Symmetry test for spin splitting in a compensated collinear magnet, with an inverse problem for a CrSb model

1. Statement

Premises: spin-orbit coupling is absent, and all spins are collinear. Each spin s = ±1 (up, down) then has its own one-electron Hamiltonian

H_s = p²/(2m) + V(r) + s B(r),

with V and B real and periodic. The magnet is compensated by symmetry: at least one space operation g = {R|τ}, a point operation R followed by a shift τ, leaves V unchanged and reverses B. Such a g is called an exchanging operation. Bands E_n(k,s) are numbered upwards in energy at each k, and G denotes a reciprocal vector of the magnetic lattice.

(a) If an exchanging operation is a translation (R = 1) or an inversion (R = −1), then E_n(k,↑) = E_n(k,↓) at every k.

(b) If every exchanging operation has R ≠ ±1, symmetry requires this equality at those k for which some exchanging operation gives Rk = k + G or Rk = −k + G. At other k splitting is permitted in the sense that no combination of the space operations and complex conjugation links (k,↑) to (k,↓).

2. Model of the CrSb kind

The structure is a premise of the model. The hexagonal cell has in-plane constant a, height c and a lattice vector of length a along x. Chromium sites A and B lie at (0,0,0) and (0,0,c/2) with opposite moments. Antimony lies at (0, a/√3, c/4) and (0, −a/√3, −c/4).

A sixfold rotation about z with shift c/2 exchanges A and B and preserves the antimony positions. So do the reflections z → −z and y → −y, each with shift c/2. The shift c/2 alone, or an inversion that exchanges A and B, would put antimony on empty positions. Case (b) therefore applies.

With one orbital per chromium site and Bloch phases taken at the sites, the model Hamiltonian is

H_s(k) = ε(k) + 2t cos(k_z c/2) τ_x + [g(k) + sΔ] τ_z.

The Pauli matrices τ act on (A,B), and ε(k) is real and invariant under the crystal's point operations. The parameters are:

• Δ > 0, the exchange energy; spin up has the higher site energy on A.
• t > 0, the hopping amplitude between neighbouring A and B; the sign of the B orbital is chosen to make it positive.
• d, the sublattice-odd hopping amplitude: on A it is +d along ±(R_j + cẑ) and −d along ±(R_j − cẑ), and on B the signs are reversed.

Here R₁ = a(0, √3, 0), R₂ = (a/2)(−3, −√3, 0) and R₃ = (a/2)(3, −√3, 0).

3. Problem

The following same-spin gaps between the upper and lower band were made for this exercise, in the form a spin-resolved band calculation would yield, and rounded:

• A point, k = (0, 0, π/c): G_A = 2.08 eV for both spins.
• P point, k = (0, π/(√3 a), π/(2c)): G↑ = 2.65 eV and G↓ = 2.15 eV.
• Γ point, k = 0: G_Γ = 2.67 eV for both spins.

The errors are independent, each with standard uncertainty u = 0.02 eV. Find Δ, d and t from the A and P gaps, and test the model with the Γ gap.

4. Result

With q = g(P),

Δ = G_A/2
q = (G↑² − G↓²)/(8G_A), d = q/8
t² = (G↑² + G↓²)/16 − G_A²/8 − q²/2.

The data give

Δ = 1.04 ± 0.010 eV
d = 18.0 ± 1.0 meV
t = 0.420 ± 0.016 eV.

These are parameters of the model.

5. Proof of the symmetry test

Let U_g move a wave function by g. Since g preserves V and reverses B, U_g H_s U_g⁻¹ = H_(−s). A Bloch state at k becomes one at Rk, so

E_n(k,s) = E_n(Rk,−s).

Each H_s is real. Complex conjugation therefore turns an eigenstate at k into one at −k with the same spin and energy:

E_n(k,s) = E_n(−k,s).

For R = 1 the first relation is the equality in (a). For R = −1 the two relations together give E_n(k,↑) = E_n(−k,↓) = E_n(k,↓). This proves (a).

For other R, the two relations link (k,↑) to (Rk,↓) and (−Rk,↓). One of these is (k,↓) when Rk = ±k + G, which gives the required equality. Operations that preserve B do not change the spin, and their product with an exchanging operation is again exchanging. Thus at other k no combination of these symmetries links (k,↑) to (k,↓). This proves (b). For d ≠ 0, the model below has a splitting at all such k.

6. Where the model splits

Summing the sublattice-odd hoppings gives

g(k) = 2d Σ_j [cos(k·R_j + k_z c) − cos(k·R_j − k_z c)]
= −4d sin(k_z c) Σ_j sin(k·R_j).

Because R₁ + R₂ + R₃ = 0, the sum of sines equals −4 times the product of the sin(k·R_j/2). Hence

g(k) = 16d sin(k_z c) sin(k·R₁/2) sin(k·R₂/2) sin(k·R₃/2).

The sixfold rotation changes the sign of g, as exchange of the sublattices demands. The bands are

E_±(k,s) = ε(k) ± W_s, W_s² = 4t² cos²(k_z c/2) + [g(k) + sΔ]²,

so that

W↑² − W↓² = 4Δ g(k).

For d ≠ 0, the spins are degenerate where g = 0 and split elsewhere. The zeros are the planes k_z = nπ/c and k·R_j = 2πn, with n an integer. On the first set, z → −z changes k by a reciprocal vector. On the second set with j = 1, y → −y does the same, since it changes k_y by 4πn/(√3 a); threefold rotation gives j = 2 and 3. Every zero is thus one that (b) requires.

7. Proof of the inversion formulas

At A, both cos(k_z c/2) and g vanish. The gap is 2Δ, which gives Δ.

At P, the phases k·R_j are π, −π/2 and −π/2, and k_z c = π/2. The sum of sines is −2, so q = 8d. The inter-sublattice term is 2t cos(π/4) = √2 t. With G_s = 2W_s,

G↑² = 4[2t² + (Δ + q)²]
G↓² = 4[2t² + (Δ − q)²].

Their difference is 16Δq = 8G_A q, which gives q. Their sum is 16t² + 8Δ² + 8q². Inserting Δ = G_A/2 gives t².

8. How the errors carry through

To first order in the errors, u_Δ = u/2. Differentiating q gives

∂q/∂G↑ = G↑/(4G_A)
∂q/∂G↓ = −G↓/(4G_A)
∂q/∂G_A = −q/G_A.

Adding the independent contributions in quadrature,

u_d = u_q/8 = [u/(8G_A)] √[(G↑² + G↓²)/16 + q²].

Differentiating t², including its dependence through q, gives

∂t/∂G↑ = G↑(G_A − 2q)/(16tG_A)
∂t/∂G↓ = G↓(G_A + 2q)/(16tG_A)
∂t/∂G_A = −(G_A² − 4q²)/(8tG_A).

u_t is u times the root of the sum of the squares of these three derivatives.

9. Tests against the data

Splitting at P. In the lower band, E_−(P,↓) − E_−(P,↑) = (G↑ − G↓)/2 = 0.250 eV, with uncertainty u/√2 = 0.014 eV. The splitting exceeds ten times its uncertainty. Case (a) would require zero. At the mirror point of P under z → −z, g changes sign and the model predicts the opposite splitting.

This reversal under z → −z is plotted for the lower band, as E_− − ε along the line k = (0, π/(√3 a), k_z) through P, with Δ = 1.04 eV, d = 18.0 meV and t = 0.420 eV held fixed. Spin up lies lower for 0 < k_z < π/c and spin down for −π/c < k_z < 0. The two curves meet at k_z = 0 and k_z = ±π/c, where symmetry requires degeneracy.

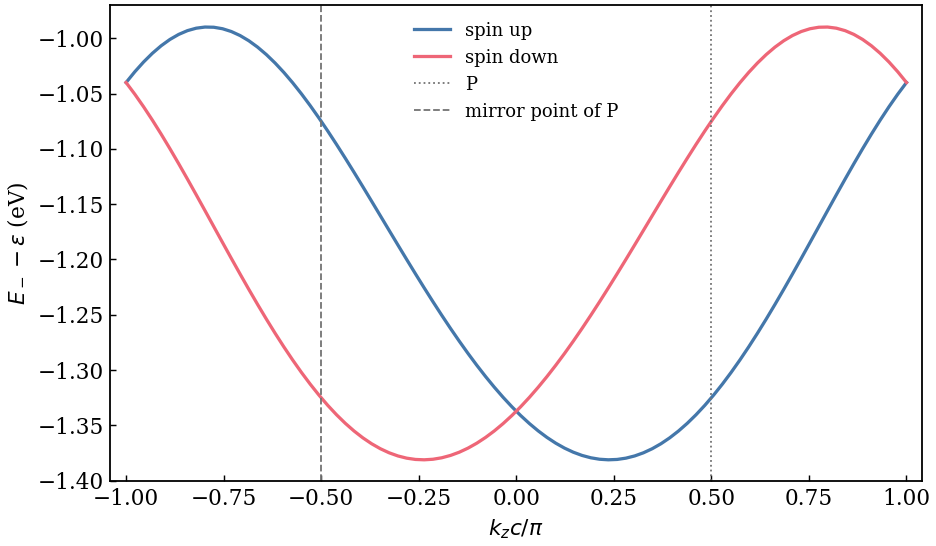

Gap at Γ. Here g = 0 and the inter-sublattice term is 2t, so G_Γ² = 16t² + 4Δ². In terms of the gaps used for the inference,

G_Γ² = G↑² + G↓² − G_A² − 8q².

Since t and Δ share the error of G_A, the uncertainty is propagated from the gaps themselves:

u_pred = (u/G_Γ) √{G↑²(1 − 2q/G_A)² + G↓²(1 + 2q/G_A)² + (G_A − 8q²/G_A)²}.

The prediction is 2.674 ± 0.029 eV. The given Γ gap differs from it by less than the combined uncertainty √(u_pred² + u²) = 0.035 eV, so this gap is consistent with the inferred model.